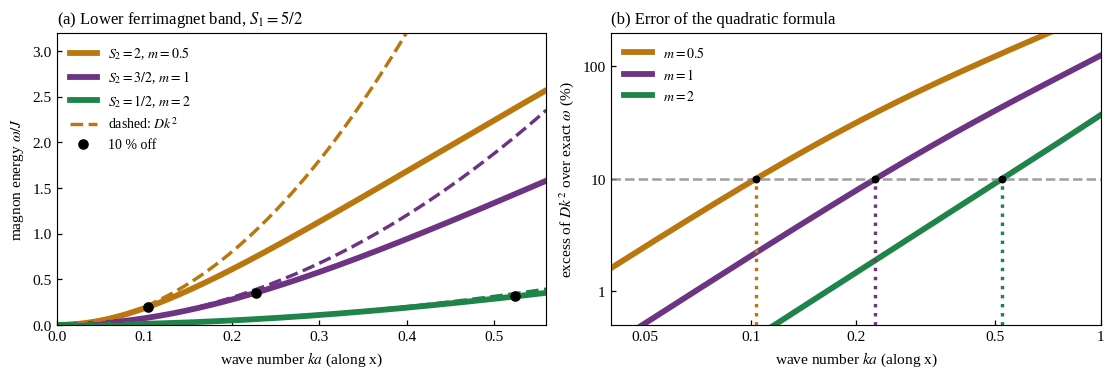

How far from $k=0$ may a magnon band be replaced by its leading power? Take a square lattice with spacing $a$, spins $S_1=5/2$ up on one sublattice and smaller spins $S_2$ down on the other, coupled antiferromagnetically by $J$ between nearest neighbours. The moment per magnetic cell is $m=S_1-S_2$. In linear spin-wave theory ($\hbar=1$) the lower band is

$$\omega=2J\left[\sqrt{m^2+4S_1S_2(1-\gamma^2)}-m\right],\qquad \gamma=\tfrac12(1+\cos ka)$$

for $\mathbf k$ along $x$. It starts as $Dk^2$, with $D=2JS_1S_2a^2/m$. These are the solid and dashed curves of panel (a); each black dot marks the place where the dashed curve has risen 10 % above the solid one.

The square root sets one limit. Near $k=0$, $1-\gamma^2\approx k^2a^2/2$. If this held everywhere, the ratio of the quadratic formula to the band would be

$$\frac{Dk^2}{\omega}=\frac12\left[1+\sqrt{1+\frac{2S_1S_2k^2a^2}{m^2}}\,\right].$$

An excess of 10 % then means that the root equals 1.2, and the magnon energy there is $2Jm(1.2-1)=0.4\,Jm$. The dots should therefore stand at heights proportional to $m$: 0.2, 0.4 and 0.8 on the axis of panel (a).

Compare their actual heights. The orange dot is where it should be and the purple one a little low, but the green dot has not even reached the height of the purple one. For $m=2$ something else ends the quadratic range long before the square root would.

That something is the lattice, which enters through $1-\gamma^2=(1-\gamma)(1+\gamma)$. The first factor falls below its parabola $k^2a^2/4$ as the cosine bends, by a fraction $k^2a^2/12$. The second falls below its starting value 2 as $\gamma$ decreases, by a fraction $k^2a^2/8$. Together, to the next order,

$$1-\gamma^2\approx\frac{k^2a^2}{2}\left(1-\frac{5}{24}k^2a^2\right).$$

This lowers the band for any $m$. Adding the effects of the square root and the lattice gives the leading relative excess of the quadratic formula along $x$:

$$\varepsilon\approx\left(\frac{S_1S_2}{2m^2}+\frac{5}{24}\right)k^2a^2 .$$

For $m=0.5$ the bracket is $10+0.21$, and the lattice hardly matters. For $m=2$ it is $0.16+0.21$: more than half of the error would remain even if the square root were expanded perfectly. A large net moment widens the quadratic range, but only until the lattice term takes over.

The range for a tolerance $\varepsilon$ follows at once:

$$ka\lesssim\sqrt{\frac{\varepsilon}{S_1S_2/2m^2+5/24}} .$$

Test it in panel (b), where the dotted lines drop from the 10 % level to the wave-number axis. For $m=1$ the bracket is 2.08 and the estimate is $ka\approx0.22$; the foot of the purple line shows how close that comes. For $m=0.5$ the orange line lands just above 0.1, so the quadratic formula needs wavelengths $2\pi/k$ of about 60 lattice spacings or more. The green line gives the corresponding length for $m=2$.

The lower parts of the curves in panel (b) also tell what a stricter tolerance costs. They are straight with slope 2 on the logarithmic axes, so an error ten times smaller shortens the range by $\sqrt{10}\approx3.2$. You can check this on the green curve between 10 % and 1 %. The orange curve leaves the frame on the left before it gets down to 1 %; the estimate puts that point at $ka\approx0.03$.

All these percentages compare $Dk^2$ with the full harmonic band. Quantum corrections to the band itself are a separate matter, and a small $\varepsilon$ does not bound them.